Dear colleague,

The optimum radius ratios for your lined nanopore, $\sqrt{e}$ for stored energy and $e$ for withstand voltage, assume that the electrodes are ideal conductors, holding their charge in sheets of zero thickness. Here I give that charge a finite screening length and derive how far the optima move.

Take a core of radius $a$, a lining of permittivity $\varepsilon$ in $a<r<b$, and an outer electrode filling $r>b$, with $b$ fixed. I use SI units, static fields and an infinitely long cylinder. The core charge $\lambda$, capacitance $C$ and energy $U$ are per unit length, and $e$ is the base of natural logarithms. The lining is linear, uniform, insulating and free of charge, and its field may not exceed a limit $E_B$ independent of $a$. By Gauss's law the field is greatest at the core, so
\begin{equation}
E(r)=\frac{\lambda}{2\pi\varepsilon r},\qquad \lambda_{\max}=2\pi\varepsilon aE_B .
\label{eq:gauss}
\end{equation}
With $s=\ln(b/a)$, the potential drop across the lining is $\lambda s/(2\pi\varepsilon)$. The assumption enters when we equate this drop with the terminal voltage $V$. At the field limit we then have
\begin{equation}
V=E_Bb\,se^{-s},\qquad U=\tfrac12\lambda V=\pi\varepsilon E_B^2b^2\,se^{-2s}.
\label{eq:ideal}
\end{equation}
The voltage peaks at $s=1$ with $V_0=E_Bb/e$, and the energy at $s=1/2$ with $U_0=\pi\varepsilon E_B^2b^2/(2e)$.

Now let both electrodes be the same degenerate electron gas, treated in the Thomas--Fermi approximation, with a constant density of states $g$ per unit volume and energy and a background permittivity $\varepsilon_m$. A uniform electrochemical potential in each electrode gives the charge density $\rho=-q^2g(\phi-V_i)$. Here $q$ is the elementary charge, $\phi$ the electrostatic potential, and $V_i$ equals $V$ in the core and zero outside. Poisson's equation becomes
\begin{equation}
\frac1r\frac{d}{dr}\left(r\frac{d\phi}{dr}\right)=\frac{\phi-V_i}{\ell^2},\qquad \ell^2=\frac{\varepsilon_m}{q^2g}.
\end{equation}
The solutions regular on the axis and decaying at infinity are $\phi=V-AI_0(r/\ell)$ and $\phi=BK_0(r/\ell)$, with $I_n$ and $K_n$ the modified Bessel functions. I take the interfaces to carry neither sheet charge nor dipoles, so the radial displacement and $\phi$ are continuous. The first condition gives
\begin{equation}
A=\frac{\lambda\ell}{2\pi\varepsilon_m aI_1(a/\ell)},\qquad
B=\frac{\lambda\ell}{2\pi\varepsilon_m bK_1(b/\ell)} .
\end{equation}
The second lets us add the three potential drops:
\begin{equation}
\frac{2\pi\varepsilon}{C}=\frac{2\pi\varepsilon V}{\lambda}
=s+\frac{t}{a}\frac{I_0(a/\ell)}{I_1(a/\ell)}+\frac{t}{b}\frac{K_0(b/\ell)}{K_1(b/\ell)}\equiv L,
\qquad t=\frac{\varepsilon}{\varepsilon_m}\,\ell .
\label{eq:full}
\end{equation}
Equation~(\ref{eq:gauss}) is unchanged, and $V$ remains proportional to $\lambda$, so the charging work is still $\lambda V/2$. Hence $L$ replaces the prefactor $s$ in both expressions of Eq.~(\ref{eq:ideal}).

For $\ell\ll a$ the two Bessel ratios are $1+\ell/(2a)+\dots$ and $1-\ell/(2b)+\dots$. Keeping their leading terms gives $L=s+\delta(e^s+1)$ with $\delta=t/b$. For $t\ll a$, each electrode thus adds to $L$ as much as an extra thickness $t$ of lining would, since $\ln[(b+t)/(a-t)]=s+t/a+t/b$ to first order in $t$. Differentiation gives
\begin{equation}
\frac{dV}{ds}\propto e^{-s}(1-s-\delta),\qquad
\frac{dU}{ds}\propto e^{-2s}\left[1-2s-\delta(e^s+2)\right].
\end{equation}
Both bracketed factors decrease with $s$ and, for $\delta<1/3$, are positive at $s=0$, so each quantity has a single maximum. The voltage peaks at $s=1-\delta$. For the energy, setting $e^s=\sqrt e$ in the term that already contains $\delta$ gives $s=\frac12-(1+\sqrt e/2)\delta$. To first order in $\delta\ll1$, therefore,
\begin{equation}
\left(\frac ba\right)_U=\sqrt e\left[1-\left(1+\frac{\sqrt e}{2}\right)\delta\right],\qquad
\left(\frac ba\right)_V=e\,(1-\delta).
\label{eq:ratios}
\end{equation}
Because the ideal maxima are stationary, their heights follow to this order from evaluating $L$ at the unshifted positions:
\begin{equation}
U_{\max}=U_0\left[1+2(1+\sqrt e)\,\delta\right],\qquad
V_{\max}=V_0\left[1+(1+e)\,\delta\right].
\label{eq:heights}
\end{equation}

For your HfO$_2$-lined pore with a TiN core, take $b=20$~nm. I represent the lining by assumed values $\varepsilon/\varepsilon_0=20$ and $E_B=4$~MV/cm, and both electrodes by assumed values $\varepsilon_m/\varepsilon_0=4$ and $\ell=0.1$~nm, where $\varepsilon_0$ is the vacuum permittivity. The numbers that follow belong to this model, not to the materials. They give $t=0.50$~nm and $\delta=0.025$. The table compares the ideal result, Eqs.~(\ref{eq:ratios}) and (\ref{eq:heights}), and a numerical maximisation using the full Eq.~(\ref{eq:full}).

\begin{center}
\begin{tabular}{lccc}
\hline
 & Ideal & First order & Full \\
\hline
$(b/a)_U$ & 1.649 & 1.574 & 1.577 \\
$(b/a)_V$ & 2.718 & 2.650 & 2.653 \\
$U_{\max}$ (nJ/m) & 6.55 & 7.42 & 7.45 \\
$V_{\max}$ (V) & 2.943 & 3.217 & 3.219 \\
\hline
\end{tabular}
\end{center}

Each first-order shift differs from the full shift by less than a tenth of it. In the full calculation the energy-optimal ratio falls by 4.4\%, which thins the lining from 7.87 to 7.32~nm, and the maximum energy rises by 13.7\%. The gain resides in the electrodes, since the energy in the lining at the field limit is still given by Eq.~(\ref{eq:ideal}).

The plot below shows $U/U_0$ and $V/V_0$ at the field limit against $b/a$, for ideal electrodes and for screened ones obeying the full Eq.~(\ref{eq:full}), with $b=20$~nm, $\ell=0.1$~nm and $\delta=0.025$ held fixed. Screening raises both curves and moves their maxima slightly to the left of the ideal ratios $\sqrt e$ and $e$, marked by the vertical lines. The maxima are broad compared with these shifts, so the screened curves are still close to their peaks at the ideal ratios.

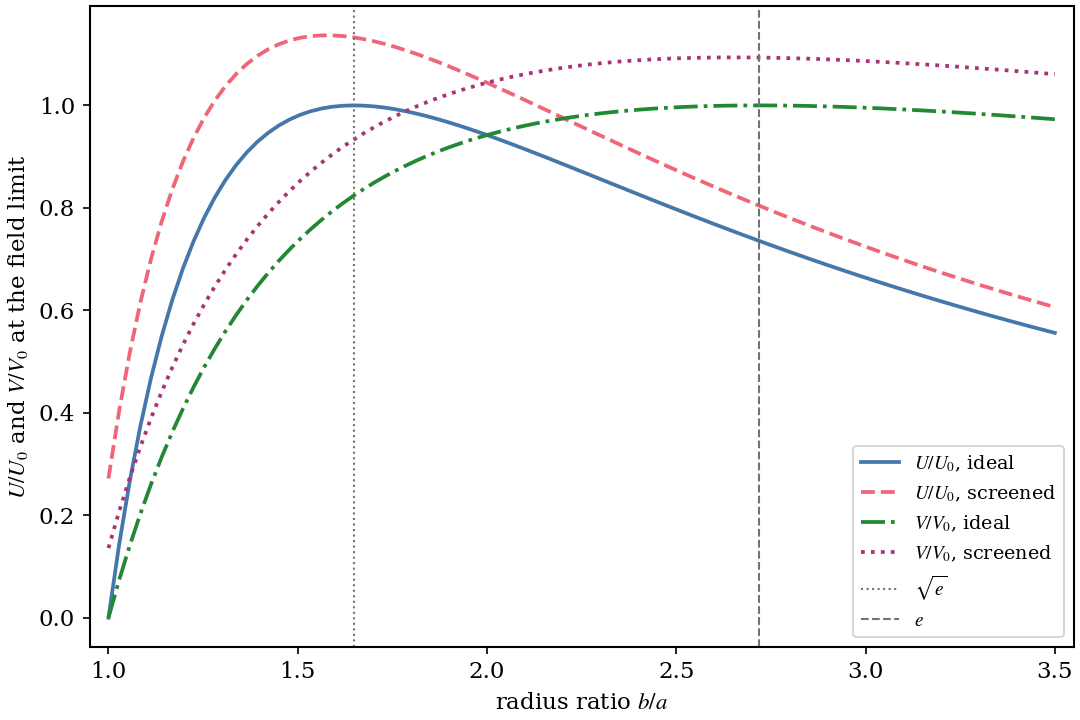

If you keep $b/a=\sqrt e$, you forgo only 0.37\% of the attainable energy, because that loss is of second order in $\delta$. The capacitance, however, changes at first order and lies 11.7\% below its ideal value, as does the energy stored at a given voltage. With $\varepsilon$, $a$ and $b$ known and $\ell\ll a$, a capacitance measurement therefore gives you the one length that the corrections require:
\begin{equation}
t=\frac{ab}{a+b}\left(\frac{2\pi\varepsilon}{C}-\ln\frac ba\right).
\end{equation}

With best regards